# Acceptor parameters from the mean and scatter of a nanowire's conductance

## The data

**Lecturer:** Take p-type silicon nanowires of diameter 25 nm, so of cross-section $A$ = 491 nm², at $T$ = 1 K. Each wire has a channel of length $L$ between two hole reservoirs. The channel is a tunnel barrier and contains boron acceptors at random positions. A gate slides the acceptor levels past the Fermi energy through a window $W$ = 10 meV, and we record the linear conductance averaged over this sweep, $G_W$.

For each of four lengths there are $M$ = 400 wires. The table gives the sample mean $m$ and the sample standard deviation $s$ of $G_W$. The values are made up for this exercise and rounded to three figures.

| $L$ (nm) | $m$ (nS) | $s$ (nS) |
|---|---|---|
| 14 | 186 | 169 |
| 18 | 25.6 | 25.1 |
| 22 | 4.17 | 3.75 |
| 26 | 0.587 | 0.556 |

Find the decay length of the acceptor states, their density and their coupling to the reservoirs, each with its error.

**Student:** The scatter is nearly as large as the mean. How can such data fix three parameters?

**Lecturer:** The scatter will supply one of them. First we need a model, and the parameters we infer will belong to that model. It has four premises.

1. Each acceptor is a single level with two spin states, at energy $\varepsilon$ and distance $x$ from the left reservoir. The holes do not interact, so there is no charging energy, and they tunnel elastically.
2. The levels are placed independently and uniformly in position and energy, as a Poisson distribution. Their density is $g$ per spin, energy and volume. Each level has one state per spin, so $g$ also counts the levels.
3. A wave amplitude in the barrier decays as $e^{-x/a}$, and its square as $e^{-2x/a}$. Accordingly we take the couplings to the two ends, at any transverse position, to be
$$\Gamma_l=\Gamma_0e^{-2x/a},\qquad \Gamma_r=\Gamma_0e^{-2(L-x)/a}.$$
These are energies, $\hbar$ times the escape rates, and their sum is the full width of the level at half maximum.
4. The transmissions of different levels add, and the sweep leaves $g$, $a$ and $\Gamma_0$ unchanged.

The Breit–Wigner formula for one level and the Landauer formula for the conductance then read

$$\mathcal T(E)=\frac{\Gamma_l\Gamma_r}{(E-\varepsilon)^2+(\Gamma_l+\Gamma_r)^2/4},\qquad G=2G_q\int dE\left(-\frac{\partial f}{\partial E}\right)\sum_i\mathcal T_i(E).$$

Here $f$ is the Fermi function, $G_q=q^2/h$ with $q$ the elementary charge, and the factor 2 counts spin.

## The mean conductance

**Student:** A level in the middle has $\Gamma_l=\Gamma_r$, so on resonance it transmits with probability one, however long the channel is. Why should the conductance fall with length at all?

**Lecturer:** Because the peak narrows, and an average over level energies measures its area. Put $u=(2x-L)/a$, so that $\Gamma_l=\Gamma_0e^{-L/a}e^{-u}$ and $\Gamma_r=\Gamma_0e^{-L/a}e^{u}$. The area of the Lorentzian is

$$\int_{-\infty}^{\infty}\mathcal T\,d\varepsilon=\frac{2\pi\Gamma_l\Gamma_r}{\Gamma_l+\Gamma_r}=\frac{\pi\Gamma_0e^{-L/a}}{\cosh u}.\tag{1}$$

Your central level has unit height but a full width of $2\Gamma_0e^{-L/a}$. Away from the centre the area falls as $1/\cosh u$, so the conductance comes from a slice whose thickness is of order $a$.

The mean number of levels in $dx\,d\varepsilon$ is $gA\,dx\,d\varepsilon$, and $dx=a\,du/2$. Therefore

$$\langle G\rangle=2G_q\,gA\,\frac a2\,\pi\Gamma_0e^{-L/a}\int_{-L/a}^{L/a}\frac{du}{\cosh u}.$$

The integral equals $\pi\,[1-(4/\pi)\arctan e^{-L/a}]$. For $L\gg a$ the bracket tends to one, leaving

$$\boxed{\langle G\rangle=\frac{q^2}{h}\,\pi^2gAa\,\Gamma_0\,e^{-L/a}.}\tag{2}$$

**Student:** You lost the temperature on the way. A peak narrower than $k_BT$ is smeared out, and its height drops.

**Lecturer:** Its height drops, but its area stays. With $g$ constant, the energy average (1) does not depend on $E$, and the remaining factor is $\int(-\partial f/\partial E)\,dE=1$. So (2) holds for any ratio of width to $k_BT$. It is also the same at each gate setting, which makes it the mean of $G_W$.

**Student:** A hole could also cross without using an acceptor.

**Lecturer:** Then its amplitude decays over the whole length, and the probability is the square of $e^{-L/a}$. We write this direct conductance as

$$G_d=C\,G_q\,e^{-2L/a},$$

with a constant $C$ that is the same for all wires. It falls with twice the exponent of (2). We leave it out of the fit and estimate its size afterwards.

## What the means determine

**Lecturer:** Label the lengths by $j=1,\dots,4$ and put $y_j=\ln(m_j/G_q)$. Equation (2) predicts a straight line,

$$y=\ln B-\lambda L,\qquad \lambda=1/a,\qquad B=\pi^2gAa\,\Gamma_0.$$

Let a bar denote the average over the four lengths, and put $d_j=L_j-\bar L$ and $Q=\sum_jd_j^2$. Least squares with equal weights gives

$$\lambda=-\frac1Q\sum_jd_jy_j,\qquad \ln B=\bar y+\lambda\bar L.\tag{3}$$

With $\bar L$ = 20 nm and $Q$ = 80 nm², the data yield $a$ = 2.10 nm and $B$ = 3.75.

**Student:** I have two objections. The same line could be direct tunnelling with a decay length of 4.19 nm. And even if it is resonant, $B$ contains the product $g\Gamma_0$. Many weakly coupled acceptors give the same mean as a few strongly coupled ones.

**Lecturer:** The means cannot settle either point. But $G_d$ is the same in every wire of a given length, so direct tunnelling alone would give $s=0$, contrary to the table. As for the product, few acceptors give a larger relative scatter than many. We can calculate how much larger.

## What the scatter determines

**Lecturer:** Add the premise that $k_BT$ and the central width $2\Gamma_0e^{-L/a}$ are both much smaller than $W$, and count each peak as wholly inside or wholly outside the window. By (1), a level inside contributes $G_1/\cosh u$ to $G_W$, where

$$G_1=\frac{2\pi G_q\Gamma_0e^{-L/a}}{W}.$$

Campbell's theorem says that the $p$-th cumulant of a sum over Poisson-distributed points is the integral of the $p$-th power of one contribution, weighted with the density of points. For $L\gg a$ it gives

$$\kappa_p=\frac{\nu}{2}\,J_p\,G_1^p,\qquad \nu=gAaW,\qquad J_p=\int_{-\infty}^{\infty}\frac{du}{\cosh^pu}.$$

The number $\nu$ is the mean count of levels inside the window in a slice of thickness $a$. The integrals are $J_1=\pi$, $J_2=2$, $J_3=\pi/2$ and $J_4=4/3$. The first cumulant $\kappa_1$ reproduces (2). The second, $\kappa_2$, is the variance, so the relative variance is

$$r^2=\frac{\kappa_2}{\kappa_1^2}=\frac{4}{\pi^2\nu}.\tag{4}$$

Both $\Gamma_0$ and $L$ have cancelled.

**Student:** Then $s/m$ should be the same in all four rows. I get 0.909, 0.980, 0.899 and 0.947. They differ.

**Lecturer:** We will compare those differences with the sampling error. For now put $z_j=\ln(s_j^2/m_j^2)$ and estimate $r^2$ as $e^{\bar z}$. This gives $r^2$ = 0.871 and $\nu$ = 0.465. The slice holds less than one level in the window on average, and that accounts for the large scatter.

Solving (4) for $g$, and then the definition of $B$ for $\Gamma_0$, we find

$$g=\frac{4\lambda}{\pi^2r^2AW},\qquad \Gamma_0=\frac{B\,r^2\,W}{4}.\tag{5}$$

The values are $g$ = 4.52 × 10¹⁹ cm⁻³ eV⁻¹ and $\Gamma_0$ = 8.16 meV.

## How the errors carry through

**Student:** I don't trust error bars on these. The distribution of $G_W$ has a nonzero third cumulant, so it isn't Gaussian. And that cumulant makes $m$ and $s$ from the same wires correlated.

**Lecturer:** Both facts enter through the cumulants. Assume that the wires are independent and that their sampling is the sole random error. To leading order in $1/M$, the standard sampling formulas are

$$\operatorname{Var}m=\frac{\kappa_2}{M},\qquad \operatorname{Var}s^2=\frac{\kappa_4+2\kappa_2^2}{M},\qquad \operatorname{Cov}(m,s^2)=\frac{\kappa_3}{M}.$$

Our integrals give $\kappa_3/(\kappa_1\kappa_2)=\pi^2r^2/8$ and $\kappa_4/\kappa_2^2=\pi^2r^2/6$. To first order, the errors of the logarithms are

$$\delta y=\frac{\delta m}{\kappa_1},\qquad \delta z=\frac{\delta(s^2)}{\kappa_2}-\frac{2\,\delta m}{\kappa_1}.$$

Squaring, multiplying and averaging gives their variances and their covariance $c_{yz}$:

$$\sigma_y^2=\frac{r^2}{M},$$

$$\sigma_z^2=\frac1M\left[\frac{\kappa_4}{\kappa_2^2}+2-\frac{4\kappa_3}{\kappa_1\kappa_2}+4r^2\right]=\frac{2+(4-\pi^2/3)\,r^2}{M},$$

$$c_{yz}=\frac1M\left[\frac{\kappa_3}{\kappa_1\kappa_2}-2r^2\right]=\frac{(\pi^2/8-2)\,r^2}{M}.$$

With the estimated $r^2$, we have $\sigma_y$ = 0.047 and $\sigma_z$ = 0.081, and the correlation coefficient is −0.44. None of these depends on $L$, which is the reason for the equal weights in (3).

**Student:** But $\lambda$, $\bar y$ and $\bar z$ all use all four rows. Doesn't that bring in more cross terms?

**Lecturer:** The covariances of $\lambda$ with $\bar y$ and with $\bar z$ are proportional to $\sum_jd_j$, which is zero. That leaves the covariance of $\bar y$ with $\bar z$, equal to $c_{yz}/4$. From (3) the slope has variance $\sigma_\lambda^2=\sigma_y^2/Q$, and differentiating (3) and (5) gives

$$\delta\ln a=-a\,\delta\lambda,\qquad \delta\ln g=a\,\delta\lambda-\delta\bar z,\qquad \delta\ln\Gamma_0=\bar L\,\delta\lambda+\delta\bar y+\delta\bar z.$$

The last of these needs the combination $\sigma_y^2+\sigma_z^2+2c_{yz}=[2+(1-\pi^2/12)r^2]/M$. The relative variances of the parameters are then

$$\left(\frac{\sigma_a}{a}\right)^2=\frac{a^2r^2}{MQ},$$

$$\left(\frac{\sigma_g}{g}\right)^2=\frac{a^2r^2}{MQ}+\frac{2+(4-\pi^2/3)\,r^2}{4M},$$

$$\left(\frac{\sigma_{\Gamma_0}}{\Gamma_0}\right)^2=\frac{\bar L^2r^2}{MQ}+\frac{2+(1-\pi^2/12)\,r^2}{4M}.$$

| Parameter | Inferred value | Relative standard error |
|---|---|---|
| $a$ | 2.10 nm | 1.1 % |
| $g$ | 4.5 × 10¹⁹ cm⁻³ eV⁻¹ | 4.2 % |
| $\Gamma_0$ | 8.2 meV | 11 % |

**Student:** Why is $\Gamma_0$ so much less certain than $a$? They come from the same wires.

**Lecturer:** To get $\Gamma_0$ we extrapolate the line to $L=0$. That multiplies the relative error of the slope by $\bar L/a$ = 9.5, and this term makes up 89 % of the variance of $\ln\Gamma_0$. It also ties the two parameters together. Their correlation coefficient is $-\bar L\sigma_\lambda/(\sigma_{\Gamma_0}/\Gamma_0)$ = −0.94, so a fit that overestimates $a$ tends to underestimate $\Gamma_0$.

## Checks and calibration errors

**Student:** You have turned eight numbers into three, using premises that depend on the answers. What is left to test?

**Lecturer:** Five degrees of freedom are left. The straight line has two, and its squared residuals, summed and divided by $\sigma_y^2$, give $\chi^2$ = 2.3. The constancy of $s/m$ has three, and $\sum_j(z_j-\bar z)^2/\sigma_z^2$ = 2.9. Each sum is close to its expectation, the number of its degrees of freedom. The differences you noticed in $s/m$ are thus of the size that sampling produces.

Now use the inferred values to check that $L\gg a$ and that the central width is much smaller than $W$. These two conditions are hardest to meet at the shortest length. There $L/a$ = 6.7, and the bracket we replaced by one in (2) differs from one by 0.16 %, which is below $\sigma_y$. The central width is 0.0020 of the window, and $k_BT/W$ = 0.0086, so both are much smaller than one.

For direct tunnelling the ratio is

$$\frac{G_d}{\langle G\rangle}=\frac CB\,e^{-L/a},$$

which is largest in the shortest channel. With an assumed $C$ = 10 it is 0.33 % there, also below $\sigma_y$.

The four sample means, plotted against $L$ on a logarithmic conductance scale, follow the straight line of (2) with the fitted $a$ = 2.10 nm and $B$ = 3.75. The direct conductance $G_d$, drawn with the same $a$ and the assumed $C$ = 10, lies more than two orders of magnitude below them. It falls twice as steeply, so the gap widens as the channel grows longer.

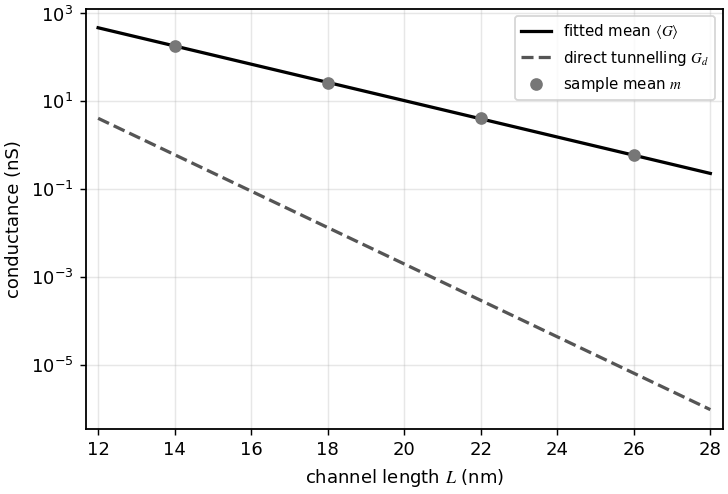

**Student:** All your variances fall as $1/M$. So with enough wires I could make the errors as small as I like.

**Lecturer:** The sampling errors, yes. A calibration error common to all wires does not average away, and (3) and (5) show where each one goes.

A wrong gain multiplies $m$ and $s$ alike. It leaves $\lambda$ and $r$ unchanged and passes in full into $\Gamma_0$. A wrong energy scale for the sweep changes $W$, and since $g\propto1/W$ and $\Gamma_0\propto W$, it leaves $a$ and the product $g\Gamma_0$ unchanged.

Finally, suppose that every channel is longer than stated by $\Delta L$. The $d_j$ stay the same, so $a$ and $g$ do too. But $\bar L$ grows by $\Delta L$, and the true $\Gamma_0$ is larger than our estimate by the factor $e^{\Delta L/a}$. For an assumed offset of 0.5 nm that factor is 1.27, a larger change than the sampling error of $\Gamma_0$. The residuals are unaffected by the offset, so neither $\chi^2$ would reveal it.